\section*{Linewidth error from flare and its correction on the mask}

\subsection*{Problem}

An old EUV projection system of wavelength $\lambda=13.5$~nm and numerical aperture $\mathrm{NA}=0.25$ has 10 percent flare: a fraction $F=0.10$ of the light that reaches the wafer is scattered out of the image and spread over the surroundings. It is to print lines and spaces of pitch $p=64$~nm, with a bright space of target width $\mathrm{CD}=p/2=32$~nm. All lengths are given at wafer scale, and intensities are normalised so that an unbounded open area receives 1. The following model is assumed, and the numerical results are those of this model.

\begin{itemize}
\item The mask is thin and binary, with amplitude transmission 1 in openings of width $w$ and 0 between them. Imaging is scalar, in focus and free of aberrations.
\item The illumination consists of two mutually incoherent plane waves of equal strength, with direction sines $\pm\lambda/(2p)$ across the lines.
\item The resist clears where the intensity exceeds a constant threshold $I_t$, chosen so that $w=\mathrm{CD}$ prints on target without flare.
\item Scattered light lands at a distance $r$ from its image point with the probability per unit area
\begin{equation}
K(r)=\frac{r_0}{2\pi\,(r^2+r_0^2)^{3/2}},
\label{eq:kernel}
\end{equation}
where the range is assumed to be $r_0=10~\mu\mathrm{m}$.
\end{itemize}

The grating fills a disc of radius $R=7.5~\mu\mathrm{m}$. Three sites A, B and C are treated separately. At each the disc lies in unbounded surroundings, of open-area fraction $\rho=0$, $0.5$ and $1$ respectively. The surrounding features are taken to be wide enough to image at intensity 0 or 1, and fine enough on the scale $r_0$ to be replaced by their mean.

\begin{enumerate}
\item[(a)] Derive the width error $\Delta\mathrm{CD}$, the printed width of a bright space minus its target, to first order in $F$ for a general image.
\item[(b)] Find the threshold and the normalised image log slope (NILS) of the grating.
\item[(c)] Find the error at the centre of each disc, to first order and without expansion.
\item[(d)] Find the dose that restores site B, and the errors that it leaves at A and C.
\item[(e)] Find the mask bias that restores each site, the resulting NILS, and the width change caused by a dose change of 1 percent.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The general formula}

\paragraph{On the two terms of the image.}
Let $I$ be the image without flare. A fraction $1-F$ of it stays in place, and each point sends the fraction $F$ into the distribution $K$. The scattered light is added in intensity, so the wafer receives
\begin{equation}
J=(1-F)\,I+F\,G,\qquad
G(\mathbf r)=\int K(|\mathbf r-\mathbf r'|)\,I(\mathbf r')\,d^2r'.
\label{eq:blend}
\end{equation}
This defines the surrounding bright density $G$ as a weighted mean of the image intensity. The kernel integrates to 1, as part (c) shows, so $I=1$ gives $J=1$ and flare leaves the normalisation intact. We take as premises that $G$ is constant across one space and that a grating enters the integral through its average over a period. Both express the separation of scales $r_0\gg p$; here $r_0/p=156$.

\paragraph{On the sign.}
At an edge of the flare-free pattern $I=I_t$. That point loses $FI_t$ by scattering and gains $FG$ from its surroundings, so the net change is $F(G-I_t)$. The printed edge moves to where $J=I_t$. Solving \eqref{eq:blend} for $I$ turns this into a condition on the flare-free image:
\begin{equation}
I=\frac{I_t-FG}{1-F}=I_t-\varepsilon,\qquad
\varepsilon=\frac{F\,(G-I_t)}{1-F}.
\label{eq:eps}
\end{equation}
Flare therefore acts as a lowering of the threshold by $\varepsilon$, and no expansion has been made so far. A bright space widens for $G>I_t$, narrows for $G<I_t$, and keeps its width for $G=I_t$ at any $F<1$.

\paragraph{On the factor 2 and the slope.}
Let $x$ run across the space, and let $I(x)$ be smooth with nonzero slopes $I'_L$ and $I'_R$ at the left and right flare-free edges. The intensity falls outwards at both. To first order in $\varepsilon$, each edge moves outwards by $\varepsilon$ divided by the magnitude of its slope, and the two displacements add:
\begin{equation}
\Delta\mathrm{CD}_{\mathrm{lin}}=\varepsilon\left(\frac{1}{|I'_L|}+\frac{1}{|I'_R|}\right).
\label{eq:two}
\end{equation}
For a symmetric image both magnitudes equal $|I'|$. Define
\begin{equation}
\mathrm{NILS}=\mathrm{CD}\left|\frac{d\ln I}{dx}\right|_{\mathrm{edge}}=\frac{\mathrm{CD}\,|I'|}{I_t},
\label{eq:nils}
\end{equation}
evaluated on the flare-free image at the flare-free edge. Substituting \eqref{eq:eps} and \eqref{eq:nils} in \eqref{eq:two} gives
\begin{equation}
\Delta\mathrm{CD}_{\mathrm{lin}}=\frac{2\,\mathrm{CD}\,F\,(G-I_t)}{(1-F)\,\mathrm{NILS}\,I_t},
\label{eq:lin}
\end{equation}
and, to first order in $F$,
\begin{equation}
\boxed{\;\Delta\mathrm{CD}_1=\frac{2\,\mathrm{CD}\,F\,(G-I_t)}{\mathrm{NILS}\;I_t}\;}
\label{eq:first}
\end{equation}
All factors other than CD are pure numbers, so the error has the unit of CD.

\paragraph{On thick masks and unequal edges.}
No property of the mask entered this derivation, so $I$ may equally be the image of a thick mask. If its two edges have different values $\mathrm{NILS}_L$ and $\mathrm{NILS}_R$, equation \eqref{eq:two} adds their reciprocals. Equations \eqref{eq:lin} and \eqref{eq:first} then hold with the harmonic mean, defined by $2/\mathrm{NILS}=1/\mathrm{NILS}_L+1/\mathrm{NILS}_R$.

\paragraph{On the meaning of first order.}
Two steps lead from \eqref{eq:eps} to \eqref{eq:first}: the image is replaced by its tangent, and $1-F$ is replaced by 1. For a symmetric image with second derivative $I''$ at the edge, the outward displacement $\delta$ obeys $-|I'|\delta+\tfrac12 I''\delta^2+O(\delta^3)=-\varepsilon$. One iteration gives
\begin{equation}
\Delta\mathrm{CD}=2\delta=\frac{2\varepsilon}{|I'|}+\frac{I''\,\varepsilon^2}{|I'|^3}+O(\varepsilon^3).
\label{eq:second}
\end{equation}
The curvature term is small against the first term when $|I''\varepsilon|\ll 2|I'|^2$. Both the curvature and the factor $1/(1-F)$ contribute at order $F^2$. Equation \eqref{eq:lin} is thus correct through order $F^2$ when the edge lies at an inflection point of the image.

\subsubsection*{(b) Threshold and slope of the grating}

\paragraph{On the orders that form the image.}
Put $x=0$ at the centre of an opening and write $d=w/p$. The Fourier coefficients of the mask transmission are $a_0=d$ and $a_m=\sin(\pi m d)/(\pi m)$. For the wave incident with direction sine $-\lambda/(2p)$, order $m$ leaves with direction sine $(m-\tfrac12)\lambda/p$. Since
\begin{equation}
\frac{\lambda}{2p}=0.105<\mathrm{NA}<\frac{3\lambda}{2p}=0.316,
\end{equation}
the pupil passes orders 0 and 1 and blocks the rest. The field at the wafer is $a_0e^{-i\pi x/p}+a_1e^{i\pi x/p}$. The other incident wave produces the complex conjugate field and hence the same intensity:
\begin{equation}
I(x)=M(d)+\frac{2d\sin\pi d}{\pi}\cos\frac{2\pi x}{p},\qquad
M(d)=d^2+\frac{\sin^2\pi d}{\pi^2}.
\label{eq:image}
\end{equation}

\paragraph{On the target edge.}
The cosine vanishes at the target edges $x=\pm p/4$, so $M(d)$ is both the period average and the intensity at those edges. For $d=1/2$ the image is $I=I_t+\pi^{-1}\cos(2\pi x/p)$, with
\begin{equation}
I_t=\frac14+\frac1{\pi^2}=0.351,\qquad
|I'|=\frac2p=0.03125~\mathrm{nm}^{-1},\qquad
\mathrm{NILS}=\frac1{I_t}=2.85.
\label{eq:values}
\end{equation}
For this image $\mathrm{NILS}\,I_t=1$ and $I''=0$ at the edge. Equations \eqref{eq:first} and \eqref{eq:lin} reduce to $\Delta\mathrm{CD}_1=pF(G-I_t)$ and $\Delta\mathrm{CD}_{\mathrm{lin}}=p\,\varepsilon$.

\subsubsection*{(c) The errors at the three sites}

\paragraph{On which density enters.}
By Parseval's theorem the sum of all $a_m^2$ equals the open fraction $d$. The pupil passes two of these terms, so the grating contributes to $G$ with the mean intensity $M(1/2)=I_t$, which is less than its open fraction $1/2$. An unbounded grating of this kind has $G=I_t$ and no width error. Inserting its open fraction for $G$ in \eqref{eq:first} would predict a spurious error of 0.95~nm.

\paragraph{On the share of the disc.}
Seen from the centre, the weight of the kernel \eqref{eq:kernel} inside the disc is
\begin{equation}
\eta=\int_0^R K(r)\,2\pi r\,dr=1-\frac{r_0}{\sqrt{R^2+r_0^2}}=0.200.
\end{equation}
This weight tends to 1 as $R\to\infty$, which confirms the normalisation of $K$. The surroundings carry the remaining weight and have mean intensity $\rho$, so
\begin{equation}
G=\eta I_t+(1-\eta)\rho,\qquad G-I_t=(1-\eta)(\rho-I_t).
\label{eq:G}
\end{equation}
At site C this gives $G=0.870$, and \eqref{eq:first} yields
\begin{equation}
\Delta\mathrm{CD}_1=\frac{2\times 32~\mathrm{nm}\times 0.10\times(0.870-0.351)}{ 2.85\times 0.351 }=3.32~\mathrm{nm}.
\end{equation}

\paragraph{On the solution without expansion.}
A space of printed width $W$ has its edges at $\pm W/2$, where \eqref{eq:eps} requires $\cos(\pi W/p)=-\pi\varepsilon$. With $W=p/2+\Delta\mathrm{CD}$ the cosine becomes $-\sin(\pi\,\Delta\mathrm{CD}/p)$, and
\begin{equation}
\Delta\mathrm{CD}=\frac p\pi\arcsin(\pi\varepsilon).
\label{eq:closed}
\end{equation}
This requires $\pi|\varepsilon|<1$, the condition for the threshold to cut the image, which all three sites meet. The three formulas give:

\begin{center}
\begin{tabular}{lccccc}
\hline
Site & $\rho$ & $G$ & $\Delta\mathrm{CD}_1$ (nm) & $\Delta\mathrm{CD}_{\mathrm{lin}}$ (nm) & $\Delta\mathrm{CD}$ (nm)\\
\hline
A & 0 & 0.070 & $-1.799$ & $-1.999$ & $-2.002$\\
B & 0.5 & 0.470 & $0.761$ & $0.846$ & $0.846$\\
C & 1 & 0.870 & $3.321$ & $3.690$ & $3.711$\\
\hline
\end{tabular}
\end{center}

The space narrows at A and widens at B and C. At C the first-order value falls short of \eqref{eq:closed} by 10.5 percent, and \eqref{eq:lin} falls short by 0.55 percent. Most of the first-order shortfall therefore comes from dropping the factor $1/(1-F)$.

\subsubsection*{(d) Correction by dose}

\paragraph{On what one dose can restore.}
Multiplying the dose by $D$ scales the image and the flare together, so the edge condition becomes $DJ=I_t$. Site B prints on target if this holds where $I=I_t$, that is, for
\begin{equation}
D=\frac{I_t}{(1-F)I_t+FG_B}=0.967.
\end{equation}
The required dose decreases strictly with the density, so one dose restores one value of $G$. At any other site the edge now lies where $I=I_t-F(G-G_B)/(1-F)$, and the steps that led to \eqref{eq:closed} give
\begin{equation}
\Delta\mathrm{CD}=\frac p\pi\arcsin\frac{\pi F\,(G-G_B)}{1-F}.
\end{equation}
The errors are $-2.85$~nm at A and $2.85$~nm at C. To first order in $F$ the difference between these two sites is $pF(G_C-G_A)=5.12$~nm, with or without the dose change. Removing it calls for a correction that depends on the site.

The open-area fraction $\rho$ runs in the figure from 0 (site A) to 1 (site C), and the curves give the width error at the centre of the disc for fixed $F=0.10$, $p=64$~nm and $\eta=0.200$. At $D=1$ the full result \eqref{eq:closed} and the shallower first-order line \eqref{eq:first} both pass through zero at $\rho=I_t=0.351$. The dose $D=0.967$ moves the zero to site B, at $\rho=0.5$, but leaves the slope, and with it the spread between the sites, almost unchanged.

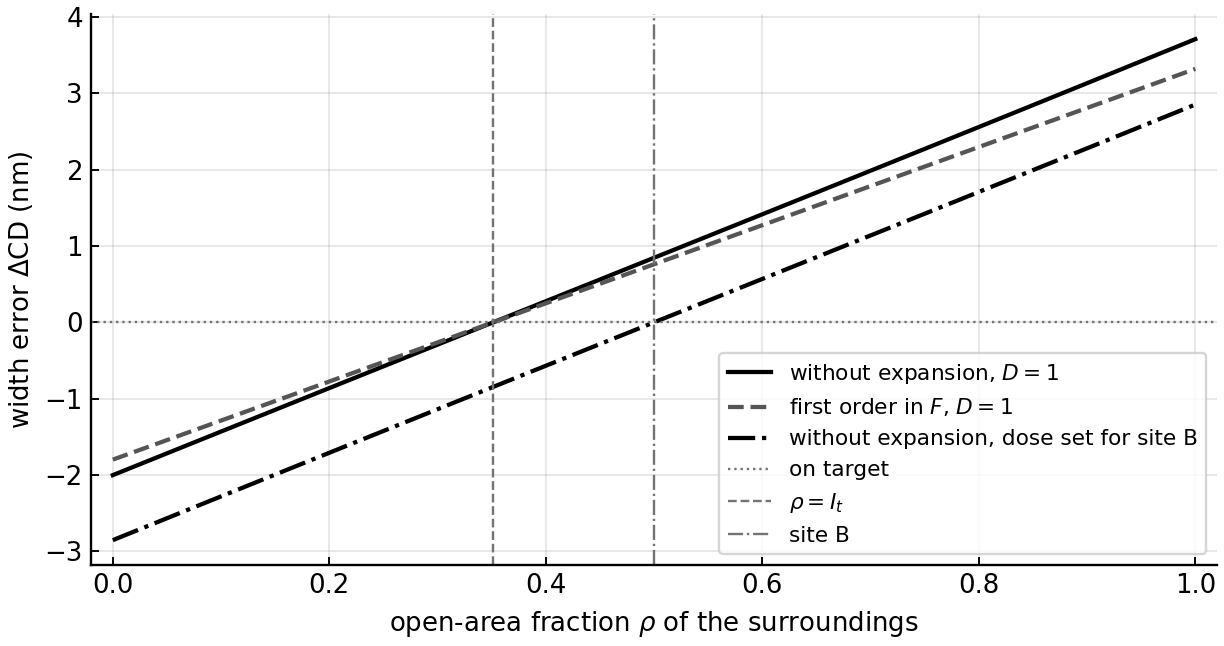

\subsubsection*{(e) Correction by mask bias}

\paragraph{On the flare that the correction itself changes.}
Widen every opening in the disc by a bias $b$, so that $d=1/2+u$ with $u=b/p$, and return to $D=1$. The bias changes the intensity at the target edge to $M(d)$. It also changes the mean intensity of the disc to $M(d)$, and with it $G$. The central space prints on target when
\begin{equation}
(1-F)\,M(d)+F\left[\eta M(d)+(1-\eta)\rho\right]=I_t.
\end{equation}
In terms of the flare fraction that arrives from outside the disc, $F_e=F(1-\eta)=0.0800$, this reads
\begin{equation}
M(d)=I_t-\frac{F_e\,(\rho-I_t)}{1-F_e}.
\label{eq:target}
\end{equation}
The derivative $dM/dd=2d+\pi^{-1}\sin 2\pi d$ is positive for $d>0$, because $|\sin z|<z$ for $z>0$. A root of \eqref{eq:target} is therefore unique.

\paragraph{On the size of the bias.}
From \eqref{eq:image},
\begin{equation}
M(\tfrac12+u)=I_t+u+u^2-\frac{\sin^2\pi u}{\pi^2}=I_t+u+\frac{\pi^2}{3}u^4+O(u^6).
\end{equation}
Dropping the terms of fourth and higher order gives
\begin{equation}
b_{\mathrm{lin}}=-\frac{p\,F_e\,(\rho-I_t)}{1-F_e}.
\label{eq:bias}
\end{equation}
By \eqref{eq:G}, this equals $-\Delta\mathrm{CD}_1$ to first order in $F$: for this image a change of the opening produces an equal change of the printed width at that order. Holding $G$ at its uncorrected value would give $-p\,\varepsilon$, which exceeds \eqref{eq:bias} in magnitude by the factor $(1-F_e)/(1-F)=1.022$.

\paragraph{On the slope after correction.}
At the restored edge $J=I_t$, and \eqref{eq:blend} and \eqref{eq:image} give $|J'|=4(1-F)\,d\sin(\pi d)/p$. The log slope of the image that exposes the resist is then
\begin{equation}
\mathrm{NILS}_J=\frac{\mathrm{CD}\,|J'|}{I_t}=\frac{2(1-F)\,d\sin\pi d}{I_t}.
\label{eq:nilsJ}
\end{equation}
A small relative dose increase $\Delta D/D$ lowers the effective threshold by $I_t\,\Delta D/D$. The argument of \eqref{eq:two}, applied to $J$, gives the first-order width change
\begin{equation}
\Delta W=\frac{2\,\mathrm{CD}}{\mathrm{NILS}_J}\,\frac{\Delta D}{D}.
\label{eq:dose}
\end{equation}
In the table, $b$ comes from the numerical root of \eqref{eq:target}. The last two columns use that root and a dose change of 1 percent.

\begin{center}
\begin{tabular}{lcccc}
\hline
Site & $b_{\mathrm{lin}}$ (nm) & $b$ (nm) & $\mathrm{NILS}_J$ & $\Delta W$ (nm)\\
\hline
A & $1.955$ & $1.955$ & 2.71 & 0.237\\
B & $-0.827$ & $-0.827$ & 2.49 & 0.257\\
C & $-3.610$ & $-3.612$ & 2.24 & 0.286\\
\hline
\end{tabular}
\end{center}

Without flare the log slope is 2.85, and \eqref{eq:dose} gives 0.225~nm. The bias restores the width at the centre of each disc, but all three sites keep a lower log slope and a greater sensitivity to dose than the flare-free grating. The loss is greatest at site C, where the bright surroundings require the narrowest opening.